Real contact pressure during touch-down on a barrier film

Problem

A wafer of diameter 300 mm carries a blanket barrier film. It is set down on a polishing pad at a nominal pressure P = 2 kPa (the touch-down step), and the pressure is then raised to 20 kPa (the main step). The nominal pressure is the load divided by the wafer area S. The real pressure p_r is the same load divided by the area on which pad and film touch.

The pad is a model surface with these assumed parameters:

Young's modulus: E = 400 MPa
Poisson's ratio: ν = 0.4
Summits per unit nominal area: η = 100 mm⁻²
Radius of curvature of each summit: R = 100 µm
Standard deviation of the summit heights: σ = 5 µm

The contact is described by the Greenwood–Williamson model, with four premises.

1. The film and the wafer beneath it act as one rigid, flat plane.
2. Each summit deforms independently of the others and follows Hertz's law for a linearly elastic sphere, without friction or adhesion.
3. The summit heights z, measured from their mean toward the wafer, have a Gaussian distribution. Sums over summits are replaced by their expectation values.
4. The summits carry the whole load, and the slurry carries none.

The film surface lies at a distance d = hσ from the plane of mean summit height, so that h is the separation in units of σ.

(a) Express P, the fraction A of the wafer area in contact, and p_r as functions of h.
(b) Show that p_r ≈ E*√(σ/(πRh)) for h ≫ 1, where E* = E/(1 − ν²). Find the leading correction and the sign of the error.
(c) Find how h and p_r depend on P, and obtain the load exponent m = d ln p_r/d ln P.
(d) Evaluate p_r for both steps, from the formula of (b) and from the full integrals.
(e) Can a lighter touch-down halve p_r while at least one summit on the wafer is expected to be in contact?
(f) Suppose that the model film can be damaged at a contact whose mean pressure exceeds an assumed threshold p_c = 60 MPa. Find the expected number of such contacts in each step.

Solution

(a) Summing over the summits

A summit of height z > d is compressed by δ = z − d. Against a rigid plane the contact modulus is E* = E/(1 − ν²). Hertz's law gives the contact radius a = √(Rδ), and the area, force f and mean pressure p of one contact are

πa² = πRδ,  f = (4/3)E*√(Rδ³),  p = f/(πa²) = [4E*/(3π)]√(δ/R).  (1)

Write t = δ/σ, so that z/σ = h + t, and let φ(s) = exp(−s²/2)/√(2π) be the standard Gaussian density. The probability that a summit has a reduced compression between t and t + dt is φ(h + t) dt. The count, area and force of the contacts involve the powers 0, 1 and 3/2 of t, so we define

Fₙ(h) = ∫₀^∞ tⁿ φ(h + t) dt.  (2)

In particular F₀(h) = ½ erfc(h/√2). Averaging (1) over the heights and multiplying by the summit density gives the number N of contacts on the wafer, the area fraction and the nominal pressure:

N = ηS F₀(h),  A = πηRσ F₁(h),  (3)

P = P₀ F₃/₂(h),  with P₀ = (4/3)ηE*√(Rσ³).  (4)

Their quotient P/A is the real pressure,

p_r = p_σ F₃/₂(h)/F₁(h),  with p_σ = [4E*/(3π)]√(σ/R).  (5)

Here p_σ is the mean pressure under a summit compressed by σ. The density η has cancelled, so η and P affect p_r through h alone.

Written with s = h + t, the integral (2) is ∫ (s − h)ⁿ φ(s) ds from h to ∞. For n > 0 the integrand vanishes at the lower limit, and differentiation gives

dFₙ/dh = −n Fₙ₋₁(h).  (6)

Thus P falls monotonically as h grows, and each load fixes one separation.

(b) The Gaussian tail as an exponential

Expanding the square in the exponent splits the density into three factors:

φ(h + t) = φ(h) exp(−ht) exp(−t²/2).  (7)

The second factor equals exp(−δ/λ), an exponential in the compression with decay length

λ = σ/h.  (8)

For h > 0, substitute u = ht = δ/λ in (2). Then

Fₙ(h) = φ(h) Γ(n + 1) Gₙ(h)/hⁿ⁺¹,  (9)

Gₙ(h) = [1/Γ(n + 1)] ∫₀^∞ uⁿ exp(−u) exp[−u²/(2h²)] du,

where Γ is the gamma function. The third factor of (7) is now contained in Gₙ, which lies between 0 and 1. For x ≥ 0 we have 1 − x ≤ exp(−x) ≤ 1 − x + x²/2. Putting x = u²/(2h²) and integrating term by term, with Γ(n + 3) = (n + 1)(n + 2)Γ(n + 1), gives

Gₙ(h) = 1 − (n + 1)(n + 2)/(2h²) + O(h⁻⁴).  (10)

Hence Gₙ → 1 at large h, and the tail acts as an exponential of decay length σ/h. We call the replacement of every Gₙ by 1 the tail approximation.

Insert (9) in (5), with Γ(5/2) = 3√π/4 and Γ(2) = 1. The numerical factors combine as [4/(3π)](3√π/4) = 1/√π, so that

p_r = E*√(σ/(πRh)) · G₃/₂(h)/G₁(h).  (11)

In the tail approximation this is the required result,

p_r ≈ E*√(λ/(πR)) = E*√(σ/(πRh))  for h ≫ 1.  (12)

The factor φ(h), which changes rapidly with separation, multiplies force and area alike and has dropped out. The remaining dependence on h is that of the decay length.

By (10), the coefficients of 1/h² in G₃/₂ and G₁ are −35/8 and −3. The correction factor in (11) is therefore

G₃/₂/G₁ = 1 − 11/(8h²) + O(h⁻⁴).  (13)

The sign of the error can be fixed for every h > 0. The ratio F₃/₂/F₁ is the mean of √t under the weight t exp(−ht) exp(−t²/2). By Chebyshev's integral inequality, multiplying a positive weight by a decreasing function lowers the mean of an increasing function. The tail approximation omits the decreasing factor exp(−t²/2), so (12) is an upper bound on p_r at the same h. Raising h also multiplies the weight by a decreasing function of t. It follows that p_r falls with h and rises with P.

(c) Dependence on load

In the tail approximation, (4) and (9) give

P ≈ P₁ h^(−5/2) exp(−h²/2),  with P₁ = ηE*√(Rσ³/2).  (14)

Let h_T denote the separation that solves (14). Taking logarithms,

h_T² + 5 ln h_T = 2 ln(P₁/P).  (15)

With w = 2h_T²/5 this reads w exp(w) = (2/5)(P₁/P)^(4/5). Its solution is the principal branch W of the Lambert function, so

h_T² = (5/2) W[(2/5)(P₁/P)^(4/5)].  (16)

As P/P₁ → 0, h_T grows without bound and (ln h_T)/h_T² tends to zero. The leading behaviour is then

h ≈ √(2 ln(P₁/P)),  p_r ≈ E*√(σ/(πR)) [2 ln(P₁/P)]^(−1/4).  (17)

The separation falls with load as the square root of a logarithm, and the real pressure rises as the inverse fourth root of that logarithm.

For the load exponent, (6) gives d ln P/dh = −(3/2)F₁/₂/F₃/₂ and d ln A/dh = −F₀/F₁. Since ln p_r = ln P − ln A,

m = 1 − (2/3) F₀F₃/₂/(F₁F₁/₂) = 1 − G₀G₃/₂/(G₁G₁/₂).  (18)

By (10), the last quotient has the coefficient −1 − 35/8 + 3 + 15/8 = −1/2 at order 1/h². Therefore m = 1/(2h²) + O(h⁻⁴).

The tail formulas have a slope of their own. Equation (12) gives d ln p_r/dh = −1/(2h), and (14) gives d ln P/dh = −h − 5/(2h). Their quotient is

m_T = 1/(2h_T² + 5),  (19)

which has the same leading term as m.

(d) Numbers for the two steps

All the values below belong to the model pad. Its scales are

E* = 400 MPa/(1 − 0.4²) = 476 MPa,

√(Rσ³) = √[(100 µm)(5 µm)³] = 112 µm² = 1.12 × 10⁻¹⁰ m²,

P₀ = (4/3)(1.00 × 10⁸ m⁻²)(476 MPa)(1.12 × 10⁻¹⁰ m²) = 7.10 MPa,

P₁ = [3/(4√2)]P₀ = 3.76 MPa,

p_σ = [4/(3π)](476 MPa)√(5 µm/100 µm) = 45.2 MPa.

At touch-down, P₁/P = 3760 kPa/2 kPa = 1880, and the right side of (15) is 15.08. Equation (16) gives h_T = 3.08. The decay length is λ = 5 µm/3.08 = 1.63 µm, and (12) gives

p_r ≈ (476 MPa)√[1.63 µm/(π × 100 µm)] = 34.3 MPa.

In the main step the same formulas give h_T = 2.45, λ = 2.04 µm and p_r ≈ 38.4 MPa. The tail approximation thus predicts a rise of 12 % in real pressure when the load is multiplied by 10. Its load exponents (19) are 0.042 at touch-down and 0.059 in the main step.

For the full model, solve F₃/₂(h) = P/P₀ with the integral (2) evaluated numerically. Equations (3), (5) and (18) then give the other entries below. The mean compression of the touching summits is ⟨δ⟩ = σF₁/F₀.

Quantity | Touch-down | Main step
P (kPa) | 2 | 20
F₃/₂ = P/P₀ | 2.82 × 10⁻⁴ | 0.00282
h | 2.98 | 2.29
d (µm) | 14.9 | 11.5
F₀ | 0.00143 | 0.0109
F₁/₂ | 6.82 × 10⁻⁴ | 0.00573
F₁ | 4.07 × 10⁻⁴ | 0.00374
Contacts N | 1.01 × 10⁴ | 7.73 × 10⁴
⟨δ⟩ (µm) | 1.42 | 1.71
Area fraction A | 6.39 × 10⁻⁵ | 5.88 × 10⁻⁴
p_r (MPa) | 31.3 | 34.0
m | 0.032 | 0.043

The counts use S = 707 cm², which faces ηS = 7.07 × 10⁶ summits. At touch-down the real pressure is P/A = 2 kPa/(6.39 × 10⁻⁵) = 31.3 MPa, or 1.56 × 10⁴ times the nominal pressure.

The tail values exceed those of the full model by 9.5 % at touch-down and by 13 % in the main step. Each difference has two parts. At touch-down, the factor G₃/₂/G₁ omitted from (11) is 0.899, so leaving it out raises the estimate. Also, because G₃/₂ < 1, equation (14) overstates the load at a given separation and makes h_T larger than h. This lowers the estimate by the factor √(h/h_T) = 0.985 and offsets part of the first error.

The load on the wafer can be written as PS = N × πR⟨δ⟩ × p_r, the product of the number of contacts, their mean area and the real pressure. From touch-down to the main step these three factors are multiplied by 7.64, 1.20 and 1.09, respectively. Their product is the load ratio, 10. The largest of the three is the growth in the number of contacts, while the real pressure rises by 8.8 %.

(e) The lightest touch-down

The expected number of contacts falls to one when ηS F₀(h) = 1, that is, when F₀ = 1.41 × 10⁻⁷. This gives h = 5.13. From (4) and (5),

P = (7.10 MPa)(1.45 × 10⁻⁸) = 0.10 Pa,

p_r = (45.2 MPa)(0.561) = 25.4 MPa,

where p_r is still the expected force divided by the expected area. The load is smaller than at touch-down by a factor of 1.9 × 10⁴, yet the real pressure keeps 81 % of its touch-down value. By (b), p_r rises monotonically with P, so it is at least this large at every load for which N ≥ 1. No such load halves it.

The step from the monotonic rise of p_r with P to this lower bound is shown in the plot of real pressure against nominal pressure, on a logarithmic load axis, with the parameters of the model pad held fixed. The full result (5) falls only from 34.0 MPa in the main step to 31.3 MPa at touch-down, and at much lighter loads it is still above the value of 25.4 MPa for one expected contact. The tail approximation, (12) with (16), follows the same slow trend and lies above the full result throughout.

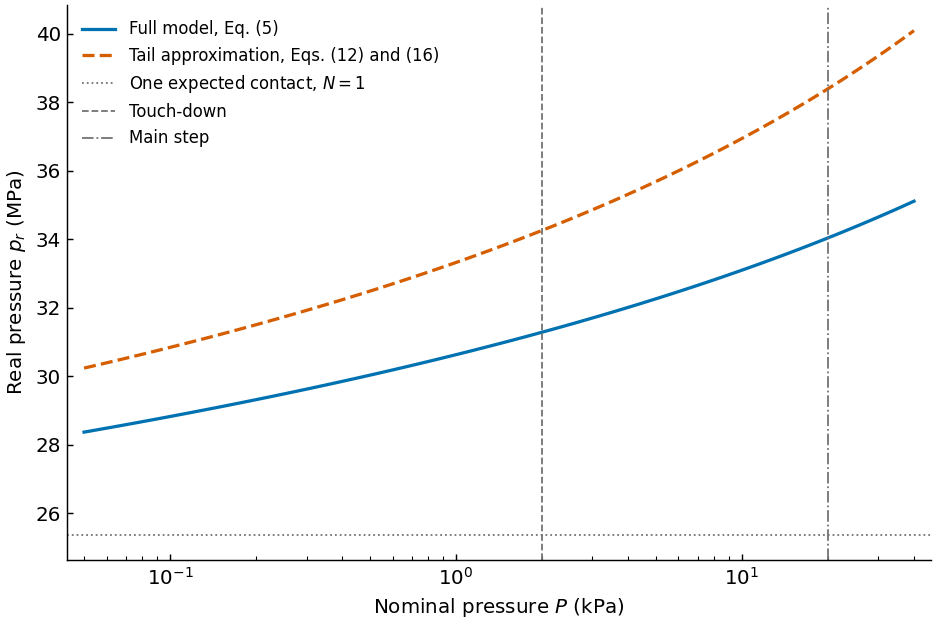

(f) Contacts above the threshold

By (1) and (5), a summit with reduced compression t has the mean pressure p_σ√t. It exceeds p_c when t exceeds

t_c = (p_c/p_σ)² = (60 MPa/45.2 MPa)² = 1.76.

These are the summits higher than (h + t_c)σ, and their expected number is

N_c = ηS F₀(h + t_c).  (20)

With the separations of the full model, N_c = 7.4 at touch-down and N_c = 177 in the main step. The ratio, 24, is larger than the load ratio. To see why, apply (9) with n = 0 to the share of contacts above the threshold:

N_c/N = exp(−ht_c − t_c²/2) · [h/(h + t_c)] · G₀(h + t_c)/G₀(h).  (21)

This share contains h in an exponent, whereas the real pressure (12) varies as h^(−1/2). Between the two steps h falls by 0.69, which multiplies exp(−ht_c) by 3.4 and the whole share by 3.1. That growth multiplies the growth of N itself.

For the model pad, touching down at 2 kPa instead of 20 kPa therefore lowers the real pressure on the barrier film from 34.0 MPa to 31.3 MPa. It divides the contact area by 9.2 and the expected number of contacts above the assumed threshold by 24.